\textbf{Question.} In a model experiment on Czochralski silicon, oxygen of density 0.001 nm$^{-3}$ sits entirely in equal clusters of $n$ atoms. At 300 K and $h/q=200$ I read the diffuse intensity $s=S/(NF^2)$ for $N$ cells of structure amplitude $F$. An oxygen-free reference was read too, averaged over $\pm\mathbf q$. What are the cluster size and the symmetry of the dipole tensor $P$?

\begin{tabular}{llll}
Reading & Reflection, $\mathbf q$ & Clusters & Reference\\
$s_1$ & $(h00)$, $\pm[100]$ & 8.69 ($+$), 8.49 ($-$) & 6.25\\
$s_2$ & $(hh0)$, $\pm[1\bar10]$ & 20.4 (both) & 20.4\\
$s_3$ & $(h00)$, $\pm[010]$ & 13.0 (both) & 13.0
\end{tabular}

\textbf{Answer.} Assume a cell volume $V_c=0.16$ nm$^3$ and a dipole trace $3P_1$ per oxygen atom, with $P_1=10$ eV. The elastic constants are compiled values (Oses 2018, temperature not stated): $C_{11}=165.64$, $C_{12}=63.94$, $C_{44}=79.51$ GPa. Let $C'=(C_{11}-C_{12})/2$, and let $c$ be the number of clusters per cell.

\textbf{Wrong attempt.} Take each reading, with $s_1$ at $+\mathbf q$, as pure Huang scattering:
\begin{equation}
s=\frac{c}{V_c^2}\left(\frac hq\right)^2(\gamma_1\Pi_1+\gamma_2\Pi_2+\gamma_3\Pi_3)\qquad\text{(faulty line)}
\end{equation}
\begin{equation}
\Pi_1=\tfrac13(\mathrm{Tr}P)^2,\quad \Pi_2=\tfrac16\sum_{i>j}(P_{ii}-P_{jj})^2,\quad \Pi_3=\tfrac23\sum_{i>j}P_{ij}^2
\end{equation}
On the three lines the bracket is
\begin{equation}
\frac{\Pi_1+2\Pi_2}{3C_{11}^2},\qquad \frac{\Pi_2}{2C'^2},\qquad \frac{\Pi_3}{2C_{44}^2}.
\end{equation}
With $c=n_{\rm O}V_c/n$ and $\mathrm{Tr}P=3nP_1$,
\begin{equation}
\frac{c\,\Pi_1}{V_c}=3n_{\rm O}nP_1^2,
\end{equation}
so intensity grows as cluster size. This gives $n=262$, $\Pi_2/\Pi_1=0.209$ and $\Pi_3/\Pi_1=0.326$: a dipole of neither cubic, tetragonal nor trigonal symmetry.

\textbf{Symptom.} The reference has no clusters, yet it gives the same $s_2$ and $s_3$. Also, $s_1$ changes under $\mathbf q\to-\mathbf q$, while the faulty line is even in $\mathbf q$.

\textbf{Mended derivation.} Use phases $e^{-i\mathbf K\cdot\mathbf r}$, with $2\pi$ included in $\mathbf h$, and $(G^{-1})_{ik}=C_{ijkl}q_jq_l$. Force balance, $C_{ijkl}\partial_j\partial_lu_k=P_{ij}\partial_j\delta(\mathbf r)$, gives $\mathbf u(\mathbf q)=-iGP\mathbf q$. For $q\ll h$ and $q$ small against the inverse cluster radius, one cluster scatters with amplitude
\begin{equation}
A=F\left[\ell-\frac{\mathbf h\cdot GP\mathbf q}{V_c}\right],
\end{equation}
where $\ell$ collects the terms of order $q^0$, taken as real, even in $\mathbf q$ and independent of orientation. Classical equipartition adds thermal displacements with $\langle u_iu_j^*\rangle=Vk_BT\,G_{ij}$ for crystal volume $V=NV_c$. For dilute, randomly placed clusters that leave the thermal term unchanged,
\begin{equation}
s=\frac{c\langle(\mathbf h\cdot GP\mathbf q)^2\rangle}{V_c^2}-\frac{2c\ell\langle\mathbf h\cdot GP\mathbf q\rangle}{V_c}+\frac{k_BT\,\mathbf h\cdot G\mathbf h}{V_c}+O(q^0).
\end{equation}
The second term is odd and scales as $1/q$. The third scales as $1/q^2$, like the first, so a smaller $q$ does not separate them. Hence
\begin{equation}
s_{\rm Huang}=\tfrac12[s(\mathbf q)+s(-\mathbf q)]-s_{\rm ref}.
\end{equation}

Let $a_{ij}$ be the symmetric part of $q^2(G\hat{\mathbf h})_i\hat q_j$. Averaging over equally populated cubic orientations gives the bracket of the faulty line, with
\begin{equation}
\gamma_1=\tfrac13(\mathrm{Tr}\,a)^2,\quad \gamma_2=\tfrac13\sum_{i>j}(a_{ii}-a_{jj})^2,\quad \gamma_3=2\sum_{i>j}a_{ij}^2.
\end{equation}
The three line formulas therefore stand, but they apply to $s_{\rm Huang}$.

As a check, the thermal term equals $k_BT(h/q)^2/(V_cC)$ with $C=C_{11},C',C_{44}$, which gives 6.25, 20.4 and 13.0, matching the reference within half a percent.

Subtraction leaves $s_2=s_3=0$, so $\Pi_2=\Pi_3=0$ and $P_{ij}=nP_1\delta_{ij}$: the dipole tensor is cubic. On the first line $s_{\rm Huang}=2.34$, so
\begin{equation}
n=\frac{C_{11}^2V_c\,s_{\rm Huang}}{n_{\rm O}P_1^2(h/q)^2}=100.
\end{equation}

\textbf{Size of the error.} The attempt overstates this model's cluster size by a factor of 2.62. Of the excess atoms, 158 come from the thermal background and 4.28 from the odd term. The apparent shear and tetragonal parts of $P$ come entirely from the thermal background.

The plot below shows the cluster size that the faulty line would return at $\pm\mathbf q$ as $q$ varies, with $\mathbf h$, the clusters and $T=300$ K held fixed and the readings scaled by the powers of $q$ derived above. Towards smaller $q$ the two curves close up as the odd term loses weight, but they approach 258 atoms instead of the mended value of 100, because the thermal share stays.

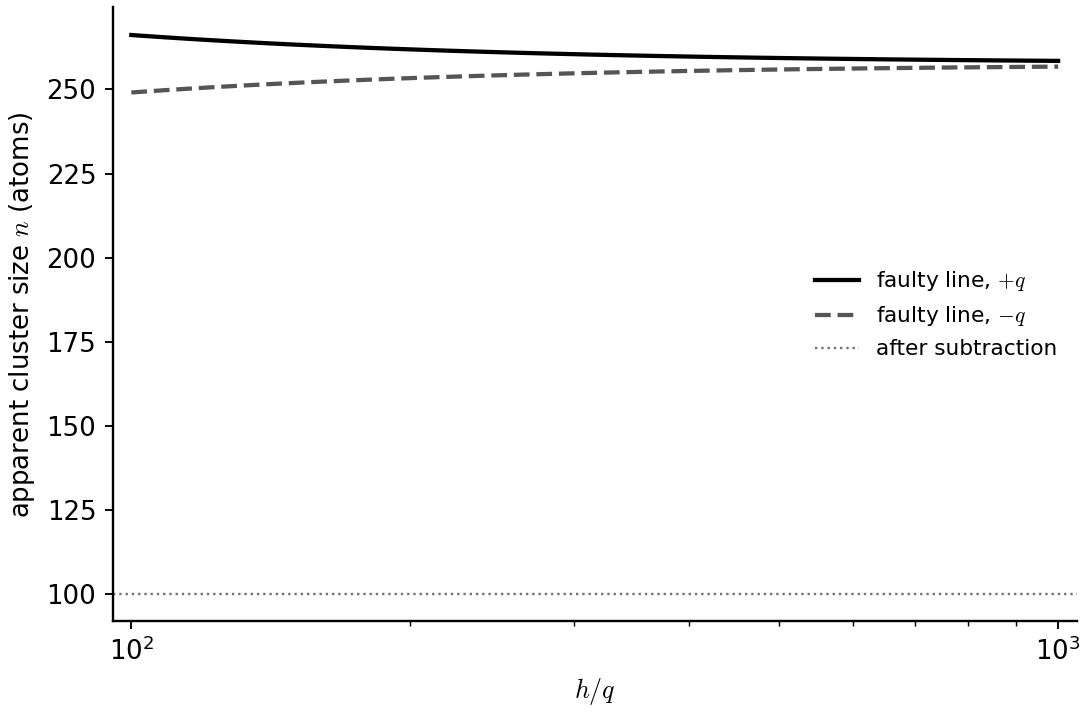

